# Lanczos chain as Gauss quadrature: valence and core lines from four sums

A Lanczos chain of $k$ steps replaces the oscillator-strength distribution by $k$ lines that reproduce $2k$ of its sums. We derive this, invert four sums for a valence line and a core line, and carry the rounding errors through to the result.

## The response problem

We use atomic units and real orbitals. The response matrices $A$ and $B$ act on occupied–virtual spin-orbital pairs. They are real, symmetric and independent of frequency, and $A\pm B$ are positive definite. With $d$ the vector of dipole matrix elements along one axis, the undamped polarizability along that axis follows from

$$(A+B)u_+-\omega u_-=d,\qquad (A-B)u_-=\omega u_+,\qquad \alpha(\omega)=2d^Tu_+ .$$

Eliminate $u_-$, put $u_+=(A-B)^{1/2}y$ and write $z=\omega^2$. Then $(M-z)y=b$, where

$$M=(A-B)^{1/2}(A+B)(A-B)^{1/2},\qquad b=(A-B)^{1/2}d .$$

The matrix $M$ is positive definite, with eigenvalues $x_n=\omega_n^2$ and orthonormal eigenvectors $e_n$. In terms of the oscillator strengths $f_n=2(e_n^Tb)^2$,

$$\alpha(\omega)=2b^T(M-z)^{-1}b=\sum_n\frac{f_n}{x_n-z}.$$

The even sums are the moments of this distribution in $x$:

$$m_j\equiv S(2j)=\sum_n f_n\,\omega_n^{2j}=2b^TM^jb .$$

We keep the states with $f_n>0$ and call their lowest energy $\omega_1$, the first pole.

## The chain is a Gauss rule

Start from $q_1=b/|b|$ and $q_0=0$, and iterate

$$\beta_{j+1}q_{j+1}=(M-a_j)q_j-\beta_jq_{j-1},\qquad a_j=q_j^TMq_j ,$$

with $\beta_{j+1}>0$ normalizing $q_{j+1}$. If at least $k$ distinct energies carry strength, this yields $k$ orthonormal vectors. In their basis $M$ projects to a tridiagonal matrix $T_k$ with diagonal $a_1,\dots,a_k$ and off-diagonal $\beta_2,\dots,\beta_k$. Define $\alpha_k=m_0[(T_k-z)^{-1}]_{11}$, where $m_0=2|b|^2$. Eliminating the sites from the far end gives

$$\alpha_k(\omega)=\cfrac{2|b|^2}{a_1-z-\cfrac{\beta_2^2}{a_2-z-\cdots-\cfrac{\beta_k^2}{a_k-z}}}=\sum_{i=1}^k\frac{w_i}{\theta_i-z}. \tag{1}$$

The nodes $\theta_i$ are the eigenvalues of $T_k$. Each weight $w_i$ is $m_0$ times the squared first component of the normalized eigenvector.

**Preserved sums.** Run the recursion until it terminates, and call the resulting matrix $T$. Then $m_j=m_0(T^j)_{11}$, a sum over paths of $j$ steps that start and end on site 1, each step staying in place or moving to a neighbour. Reaching site $k+1$ and returning takes $2k$ steps, so shorter paths lie within $T_k$:

$$m_j=\sum_{i=1}^k w_i\theta_i^{\,j},\qquad j=0,\dots,2k-1. \tag{2}$$

This is the defining property of the $k$-point Gauss rule. The chain preserves $S(0),S(2),\dots,S(4k-2)$.

**Lower bound.** Each $\theta_i$ is a Rayleigh quotient of $M$ for a combination of states with $f_n>0$, so $\theta_i\ge\omega_1^2$. Take $0\le\omega<\omega_1$, set $p(x)=\prod_i(x-\theta_i)$, and form

$$r(x)=\frac{1-p(x)^2/p(z)^2}{x-z}. \tag{3}$$

The numerator vanishes at $x=z$, so $r$ is a polynomial of degree $2k-1$. It has the value and slope of $1/(x-z)$ at every node. By (2), $\sum_nf_nr(x_n)=\sum_iw_ir(\theta_i)=\alpha_k$, and therefore

$$\alpha(\omega)-\alpha_k(\omega)=\frac{1}{p(z)^2}\sum_n\frac{f_n\,p(x_n)^2}{x_n-z}\ \ge 0 . \tag{4}$$

Below the first pole the chain bounds $\alpha$ from below, with equality precisely when all the strength sits on the nodes.

## The data

Consider a model of a water-like process-gas molecule with a valence shell and a core shell. The values below stand for the output of a response calculation. They were made for this exercise and describe no real molecule. Each error limit $\epsilon$ is half a unit of the last digit kept.

| Quantity | Value (a.u.) | Error limit $\epsilon$ (a.u.) |
|---|---|---|
| $m_0=S(0)$ | 10.000 | 0.0005 |
| $m_1=S(2)$ | 756.33 | 0.005 |
| $m_2=S(4)$ | 2.9204 × 10⁵ | 5 |
| $m_3=S(6)$ | 1.1448 × 10⁸ | 5000 |
| $\alpha(0)$ | 9.83 | 0.005 |

The task is to infer the energies $\Omega_v<\Omega_c$ and strengths $w_v,w_c$ of a two-line model from the four sums. We hold $\alpha(0)$ back to test that model.

## Inversion

By (2), the two lines are the nodes $\theta_i=\Omega_i^2$ and weights of the chain with $k=2$. Counting paths gives

$$\frac{m_1}{m_0}=a_1,\qquad \frac{m_2}{m_0}=a_1^2+\beta_2^2,\qquad \frac{m_3}{m_0}=a_1^3+(2a_1+a_2)\beta_2^2 .$$

Solved in turn, these give $a_1$ = 75.633, $\beta_2^2$ = 23484 and $a_2$ = 317.80. With $\sigma=a_1+a_2$ and $\Delta=\sqrt{(a_1-a_2)^2+4\beta_2^2}$, the eigenvalues of $T_2$ and the first two of equations (2) yield

$$\theta_{v}=\frac{\sigma-\Delta}{2},\qquad \theta_{c}=\frac{\sigma+\Delta}{2},\qquad w_c=\frac{m_1-m_0\theta_v}{\Delta},\qquad w_v=m_0-w_c .$$

Equation (1) gives the static value $\alpha_2(0)=m_0a_2/(a_1a_2-\beta_2^2)$.

## How the errors carry through

We work to first order in the data errors $\delta m_j$. Vary (2), multiply by the coefficients of any cubic $g(x)=\sum_jg_jx^j$, and add:

$$\sum_{j=0}^3g_j\,\delta m_j=\sum_{i=v,c}\left[g(\theta_i)\,\delta w_i+g'(\theta_i)\,w_i\,\delta\theta_i\right]. \tag{5}$$

Choosing the values and slopes of $g$ at the two nodes isolates one error at a time. Let $l$ denote the line other than $i$.

- For $\delta\theta_i$, take $g=\dfrac{(x-\theta_i)(x-\theta_l)^2}{w_i\Delta^2}$. Then $\delta\Omega_i=\delta\theta_i/(2\Omega_i)$.
- For $\delta w_i$, take $g=\dfrac{(x-\theta_l)^2}{\Delta^2}\left[1-\dfrac{2(x-\theta_i)}{\theta_i-\theta_l}\right]$.
- For $\delta\alpha_2(0)$, take $g=r$ from (3) at $z=0$. The right side of (5) is then the variation of $\sum_iw_i/\theta_i$.

For $|\delta m_j|\le\epsilon_j$ the largest error in each case is $\sum_j|g_j|\epsilon_j$. The inferred parameters, with these limits, are:

| Line | Energy $\Omega_i$ (hartree) | Strength $w_i$ |
|---|---|---|
| Valence | 1.1871 ± 0.0033 | 8.0998 ± 0.0008 |
| Core | 19.7996 ± 0.0006 | 1.9002 ± 0.0003 |

The static value is $\alpha_2(0)$ = 5.753 ± 0.033 a.u.

To compare the sensitivities of the two nodes, give all four sums the same relative error limit $\eta$. The coefficients of $(x-\theta_i)(x-\theta_l)^2$ alternate in sign, so their magnitudes are the coefficients of $(x+\theta_i)(x+\theta_l)^2$. Summing that cubic with (2) gives

$$\frac{|\delta\theta_i|}{\theta_i}\le K_i\,\eta,\qquad K_i=\frac{2\sigma^2}{\Delta^2}+\frac{4w_l\,\theta_l^2\,\sigma}{w_i\,\theta_i\,\Delta^2}. \tag{6}$$

Here $K_v$ = 266 and $K_c$ = 2.03. As $\theta_v/\theta_c\to0$ at fixed strengths, $K_c\to2$, while $K_v$ grows as $4w_c\theta_c/(w_v\theta_v)$, four times the ratio of the core and valence contributions to $S(2)$. For these data, the valence energy needs about two more digits in the sums than the core energy does to reach the same relative precision.

The error amplification $K_i$ of (6) is plotted for both nodes against $\theta_v/\theta_c$, with the strengths held at $w_v$ = 8.10 and $w_c$ = 1.90. At the ratio of these data, 0.0036, $K_v$ already follows its asymptote and $K_c$ is close to 2. Both factors rise as the nodes approach each other and $\Delta$ shrinks.

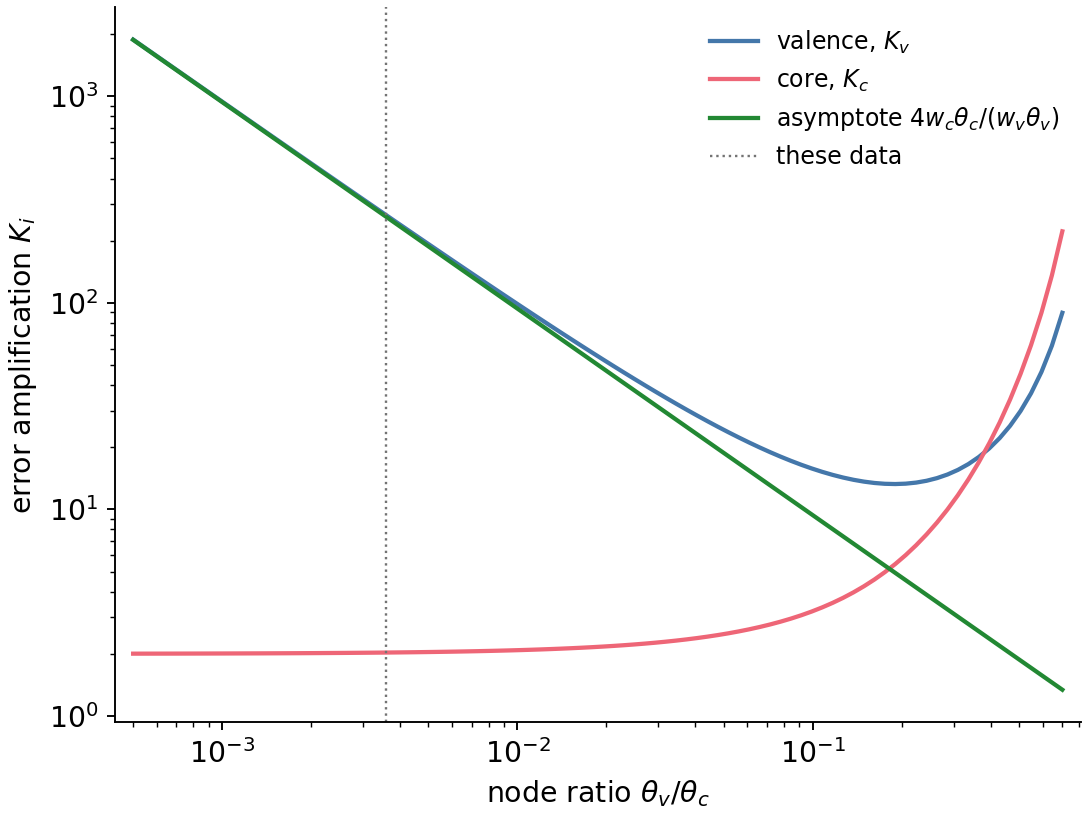

## Testing the two-line model

The held-back $\alpha(0)$ exceeds $\alpha_2(0)$ by 4.08 ± 0.04 a.u. The sign agrees with (4), and the difference is more than a hundred times its error limit. By (4) some strength lies off the two nodes, so the spectrum behind the data has more than two lines.

The same datum limits the first pole. Since $\alpha(0)=\sum_nf_n/x_n\le m_0/\omega_1^2$, we have $\omega_1\le\sqrt{m_0/\alpha(0)}$. With both data at their least favourable limits, this ceiling is 1.009 hartree, which lies below $\Omega_v$ by more than the error limit of $\Omega_v$. The inferred valence energy is thus a quadrature node, and at least one transition lies below it.